# Closed versus open three-centre bond: why do two electrons favour the triangle and four the chain?

**Question**

Three orbitals can be joined in a triangle (a "closed" three-centre bond) or in a chain (an "open" one). How do I show in the Hückel model which arrangement has the lower energy for two electrons and for four, and does the answer survive when overlap is included?

I also draw each B–H–B bridge of $\mathrm{B_2H_6}$ as an open bond, with no line between the boron atoms. What happens to the energy and the bond orders if I add a direct B–B term? Does it turn into a different kind of bond?

**Answer**

The comparison is decided by the sign of the bond order between the two end orbitals. It is positive for two electrons. For four it is negative as long as the end-to-end coupling stays below the value at which the two upper levels cross, which for three equivalent orbitals is the triangle itself. In that range, coupling the ends lowers the energy of two electrons and raises that of four. I first compare the triangle with the chain, then switch on the end-to-end coupling continuously, and finally put in numbers for a model bridge.

## 1. Premises and conventions

1. The basis consists of three real, normalised orbitals $\chi_1,\chi_2,\chi_3$. Orbital 2 is in the middle, and the ends 1 and 3 are equivalent by symmetry.
2. The electrons move independently under an effective one-electron Hamiltonian with matrix elements $H_{ij}$. The total energy $E_N$ of $N$ electrons is the sum of their orbital energies. Levels are filled from the bottom, with at most two electrons in each orbital.
3. The end orbitals have $H_{11}=H_{33}=\alpha$. The two links to the middle have $H_{12}=H_{23}=\beta$, with the orbital phases chosen so that $\beta<0$.
4. The ends are coupled by $H_{13}=\beta'=t\beta$ with $t\ge0$. The chain is $t=0$ and the triangle with three equal links is $t=1$.
5. The diagonal elements, $\beta$ and the overlap across the two links to the middle keep their values when $t$ changes.

The sign of $t$ in premise 4 is a physical assumption. Reversing the phase of one orbital reverses two of the three off-diagonal elements, so no choice of phases changes the sign of the product $H_{12}H_{23}H_{13}=t\beta^3$.

Write a molecular orbital as $\psi=\sum_i c_i\chi_i$, and let $\mathbf S$ be the overlap matrix. Making the quotient $\mathbf c^{T}\mathbf H\mathbf c/\mathbf c^{T}\mathbf S\mathbf c$ stationary with respect to each coefficient gives the secular equation

$$\mathbf H\mathbf c=\varepsilon\,\mathbf S\mathbf c .$$

## 2. Levels of three equivalent orbitals

In sections 2 and 3 the middle orbital also has $H_{22}=\alpha$, and each linked pair has the same overlap $S$. An unlinked pair has zero overlap. For the chain and the triangle, both matrices are then built from one matrix $\mathbf A$:

$$\mathbf H=\alpha\mathbf 1+\beta\mathbf A,\qquad \mathbf S=\mathbf 1+S\mathbf A,\qquad \mathbf A=\begin{pmatrix}0&1&t\\1&0&1\\t&1&0\end{pmatrix}.$$

If $\mathbf A\mathbf c=x\mathbf c$, the secular equation becomes $(\alpha+\beta x)\mathbf c=\varepsilon(1+Sx)\mathbf c$. Each eigenvalue $x$ of $\mathbf A$ therefore gives a level

$$\varepsilon(x)=\frac{\alpha+\beta x}{1+Sx}.\tag{1}$$

Expanding the determinant along its first row gives

$$\det(x\mathbf 1-\mathbf A)=x^3-(2+t^2)x-2t=(x+t)(x^2-tx-2).$$

**Triangle.** At $t=1$ this is $(x-2)(x+1)^2$, so $x=2,-1,-1$ and

$$\varepsilon=\frac{\alpha+2\beta}{1+2S},\qquad \varepsilon=\frac{\alpha-\beta}{1-S}\ \ \text{(twice)}.$$

**Chain.** At $t=0$ it is $x(x^2-2)$, so $x=\sqrt2,0,-\sqrt2$ and

$$\varepsilon=\frac{\alpha+\sqrt2\,\beta}{1+\sqrt2\,S},\qquad \varepsilon=\alpha,\qquad \varepsilon=\frac{\alpha-\sqrt2\,\beta}{1-\sqrt2\,S}.$$

The numbers $1+Sx$ are the eigenvalues of $\mathbf S$, which must be positive for linearly independent orbitals. I take $0\le S<1/\sqrt2$, which ensures this for both shapes.

## 3. Filling the levels

Start with $S=0$. Since $\beta<0$, the largest $x$ belongs to the lowest level. The first pair of electrons enters $\alpha+2\beta$ in the triangle and $\alpha+\sqrt2\beta$ in the chain. The next two electrons enter the degenerate level $\alpha-\beta$ in the triangle and the level $\alpha$ in the chain. By premise 2, their distribution within the degenerate level does not affect the energy.

| Electrons | Triangle | Chain | Lower in energy |
|---|---|---|---|
| 2 | $2\alpha+4\beta$ | $2\alpha+2\sqrt2\,\beta$ | triangle |
| 4 | $4\alpha+2\beta$ | $4\alpha+2\sqrt2\,\beta$ | chain |

The last column follows because $2\sqrt2\approx$ 2.83 lies between 2 and 4.

To include overlap, define $\gamma=\beta-\alpha S$ and rewrite (1) as

$$\varepsilon(x)=\alpha+\gamma f(x),\qquad f(x)=\frac{x}{1+Sx}.$$

I assume $\gamma<0$, which reduces to $\beta<0$ at $S=0$. For any two eigenvalues $x$ and $y$,

$$f(x)-f(y)=\frac{x-y}{(1+Sx)(1+Sy)}.$$

The denominators are positive, so $f$ preserves the order of the eigenvalues and the filling order is unchanged. Using $f(0)=0$ and $f(-1)=-1/(1-S)$, the energy differences are

$$E_2^{\rm triangle}-E_2^{\rm chain}=2\gamma D,\qquad E_4^{\rm triangle}-E_4^{\rm chain}=2\gamma\left(D-\frac1{1-S}\right),\tag{2}$$

where

$$D=f(2)-f(\sqrt2)=\frac{2-\sqrt2}{(1+2S)(1+\sqrt2\,S)}.$$

Throughout the allowed range of $S$,

$$0<D\le2-\sqrt2<1\le\frac1{1-S}.$$

The first difference in (2) is therefore negative and the second positive. **Two electrons favour the triangle and four favour the chain for every $0\le S<1/\sqrt2$ with $\gamma<0$.** On closing the ring, the second pair loses more than the first pair gains.

## 4. A bridge with an adjustable end-to-end term

From here on the basis is orthonormal, $\mathbf S=\mathbf 1$. To describe B–H–B, let the middle orbital have its own energy $H_{22}=\alpha+\delta\beta$. A positive $\delta$ places it below the end orbitals. Then

$$\mathbf H=\alpha\mathbf 1+\beta\mathbf M,\qquad \mathbf M=\begin{pmatrix}0&1&t\\1&\delta&1\\t&1&0\end{pmatrix},$$

and each eigenvalue $x$ of $\mathbf M$ gives a level $\varepsilon=\alpha+\beta x$.

Exchanging orbitals 1 and 3 leaves $\mathbf M$ unchanged, so introduce the even and odd combinations

$$\chi_s=\frac{\chi_1+\chi_3}{\sqrt2},\qquad \psi_a=\frac{\chi_1-\chi_3}{\sqrt2}.$$

The two couplings of $\psi_a$ to $\chi_2$ cancel, and $\psi_a$ does not couple to $\chi_s$. It is thus a molecular orbital by itself, with

$$x_a=-t.$$

The two couplings of $\chi_s$ to $\chi_2$ add to $2/\sqrt2=\sqrt2$, and the diagonal element of $\chi_s$ is $t$. In the basis $(\chi_s,\chi_2)$ the remaining block is

$$\begin{pmatrix}t&\sqrt2\\\sqrt2&\delta\end{pmatrix}=\frac{t+\delta}{2}\,\mathbf 1+\frac R2\begin{pmatrix}\cos2\theta&\sin2\theta\\\sin2\theta&-\cos2\theta\end{pmatrix},$$

with the definitions

$$R=\sqrt{(t-\delta)^2+8},\qquad u=\cos2\theta=\frac{t-\delta}{R},\qquad \sin2\theta=\frac{2\sqrt2}{R}.$$

Since $R>|t-\delta|$, we have $-1<u<1$ and can take $0<\theta<\pi/2$. The last matrix is a reflection, with eigenvalue $+1$ for $(\cos\theta,\sin\theta)$ and $-1$ for the perpendicular vector. Hence

$$x_\pm=\frac{t+\delta\pm R}{2},\qquad \psi_+=\frac{\cos\theta}{\sqrt2}(\chi_1+\chi_3)+\sin\theta\,\chi_2 .\tag{3}$$

**Order of the levels.** The inequality $R>t-\delta$ gives $x_+>t\ge x_a$, and $x_+-x_-=R>0$. The lowest orbital is therefore $\psi_+$, and it is nondegenerate for all $t\ge0$.

The numbers $x_\pm$ are the roots of $g(x)=(x-t)(x-\delta)-2$, which is negative between them. Since $g(-t)=2t(t+\delta)-2$, the odd orbital is the second level when $t(t+\delta)<1$, that is, when

$$0\le t<t_*,\qquad t_*=\frac{\sqrt{\delta^2+4}-\delta}{2}.$$

At $t_*$ the two upper levels cross. For $\delta=0$ this happens at $t_*=1$, which is the degeneracy of the triangle.

**Total energies.** Two electrons in $\psi_+$, and then two more in $\psi_a$, give

$$E_2=2\alpha+\beta(\delta+R+t),\qquad E_4=4\alpha+\beta(\delta+R-t).\tag{4}$$

The first formula holds for all $t\ge0$ and the second for $0\le t\le t_*$. With $\delta=0$, we have $R=2\sqrt2$ at $t=0$ and $R=3$ at $t=1$, which reproduces all four energies in the table of section 3.

## 5. Bond orders and the reason for the reversal

For orbitals $k$ with occupations $n_k$ and coefficients $c_{ik}$, define the density matrix

$$P_{ij}=\sum_k n_k\,c_{ik}c_{jk}.$$

Its diagonal elements are the populations $q_i$, and its off-diagonal elements are the Coulson bond orders $p_{ij}$. For two electrons, the coefficients in (3) give

$$q_1=q_3=p_{13}=\cos^2\theta=\frac{1+u}{2},$$

$$q_2=2\sin^2\theta=1-u,\qquad p_{12}=p_{23}=\sqrt2\sin\theta\cos\theta=\frac2R .$$

The populations add up to 2. A second pair, placed in $\psi_a$, has coefficients $(1,0,-1)/\sqrt2$. It adds 1 to each end population, leaves $q_2$ and $p_{12}$ unchanged, and subtracts 1 from $p_{13}$. Thus

$$p_{13}^{(2)}=\frac{1+u}{2}>0,\qquad p_{13}^{(4)}=-\frac{1-u}{2}<0,\tag{5}$$

where the superscript is the number of electrons.

Each orbital energy is $\sum_{ij}c_{ik}H_{ij}c_{jk}$, so summing over the occupied orbitals gives

$$E_N=\sum_{ij}P_{ij}H_{ij}=N\alpha+\delta\beta\,q_2+4\beta\,p_{12}+2\beta' p_{13}.\tag{6}$$

Now differentiate (4), using $dR/dt=u$. The results are $dE_2/dt=\beta(1+u)$ and $dE_4/dt=-\beta(1-u)$. Comparison with (5) shows that both have the form

$$\frac{dE_N}{dt}=2\beta\,p_{13}^{(N)},\tag{7}$$

which is the Hellmann–Feynman theorem for the parameter $t$.

Because $\beta<0$, equations (5) and (7) give the general result under premises 1 to 5 with an orthonormal basis. **For any $\delta$, increasing the end-to-end coupling from 0 to $t_*$ steadily lowers the two-electron energy and steadily raises the four-electron energy.**

Beyond $t_*$ the second pair occupies the upper even orbital instead. Then $E_4=4\alpha+2\beta(x_++x_-)=4\alpha+2\beta(t+\delta)$, which falls with $t$. The four-electron energy therefore has its maximum at $t_*$, and for equivalent orbitals that maximum is the triangle with three equal links.

Two consequences answer your question about the kind of bond. First, $p_{13}^{(2)}$ is positive even at $t=0$. The end orbitals already enter $\psi_+$ in phase, so a B–B term lowers the energy in first order.

Second, $\psi_+$ varies smoothly with $t$ and crosses no other level. Its overlap with the orbital of the open bridge is

$$\langle\psi_+(0)|\psi_+(t)\rangle=\cos[\theta(t)-\theta(0)].\tag{8}$$

The open and closed two-electron bonds are thus members of one continuous family, with the same symmetry and with all three coefficients positive.

## 6. Numerical illustration: a model B–H–B bridge

Model $\mathrm{B_2H_6}$ as four terminal B–H electron-pair bonds and two equivalent, mutually independent bridges. Of the $2\times3+6=12$ valence electrons, the terminal bonds take eight, which leaves two for each bridge. In one bridge, $\chi_1$ and $\chi_3$ are boron hybrids directed towards the bridging hydrogen, and $\chi_2$ is its $1s$ orbital.

Take the following assumed model parameters:

- B–H coupling: $\beta=$ −3 eV.
- Added B–B term: $\beta'=$ −1 eV.
- Offset of the hydrogen orbital: $H_{22}-\alpha=$ −2 eV.

The results below belong to this model. The parameters give $t=$ 0.333 and $\delta=$ 0.667. The crossing lies at $t_*=$ 0.721, so $t<t_*$ and both formulas in (4) apply. In the table, the populations and bond orders are those for two electrons.

| Quantity | Open bridge | With B–B term |
|---|---|---|
| $R$ | 2.906 | 2.848 |
| $\varepsilon_+-\alpha$ (eV) | -5.36 | -5.77 |
| $\varepsilon_a-\alpha$ (eV) | 0 | 1.00 |
| $\varepsilon_--\alpha$ (eV) | 3.36 | 2.77 |
| Population of each boron hybrid | 0.385 | 0.441 |
| Population of hydrogen | 1.229 | 1.117 |
| B–H bond order | 0.688 | 0.702 |
| B–B bond order | 0.385 | 0.441 |
| $E_2-2\alpha$ (eV) | -10.718 | -11.544 |
| $E_4-4\alpha$ (eV) | -10.718 | -9.544 |

The B–B term lowers the energy of the two-electron bridge by 0.826 eV. Of this, 0.771 eV is the first-order part $2|\beta'|\,p_{13}^{(2)}$ from (7), evaluated with the bond order of the open bridge. With four electrons in the same three orbitals, the same term would raise the energy by 1.174 eV.

By (8), the occupied orbital of the two-electron bridge has an overlap of 0.9984 with that of the open bridge. In (6), the two B–H links contribute $4\beta p_{12}=$ -8.43 eV and the B–B link contributes $2\beta'p_{13}=$ -0.88 eV. The added term thus supplies 9.5 per cent of the off-diagonal bonding energy of the model bridge, and the two B–H links supply the rest.

The end-to-end coupling $t$ is varied continuously in the figure, which shows the change in energy from the open bridge at fixed $\beta=$ −3 eV and $\delta=$ 0.667. The two-electron energy falls steadily and, up to the model value $t=$ 0.333, stays close to the first-order line $2\beta t\,p_{13}^{(2)}$ drawn with the bond order of the open bridge. The four-electron energy rises to a cusp at $t_*=$ 0.721, where the second pair moves from $\psi_a$ to the upper even orbital, and falls beyond it.

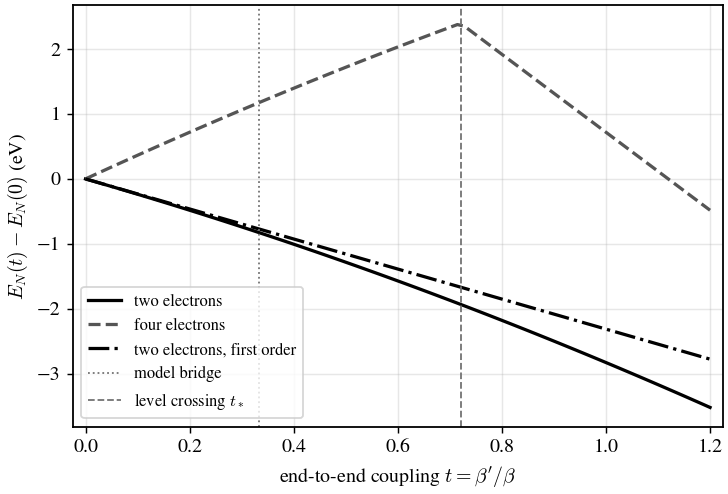

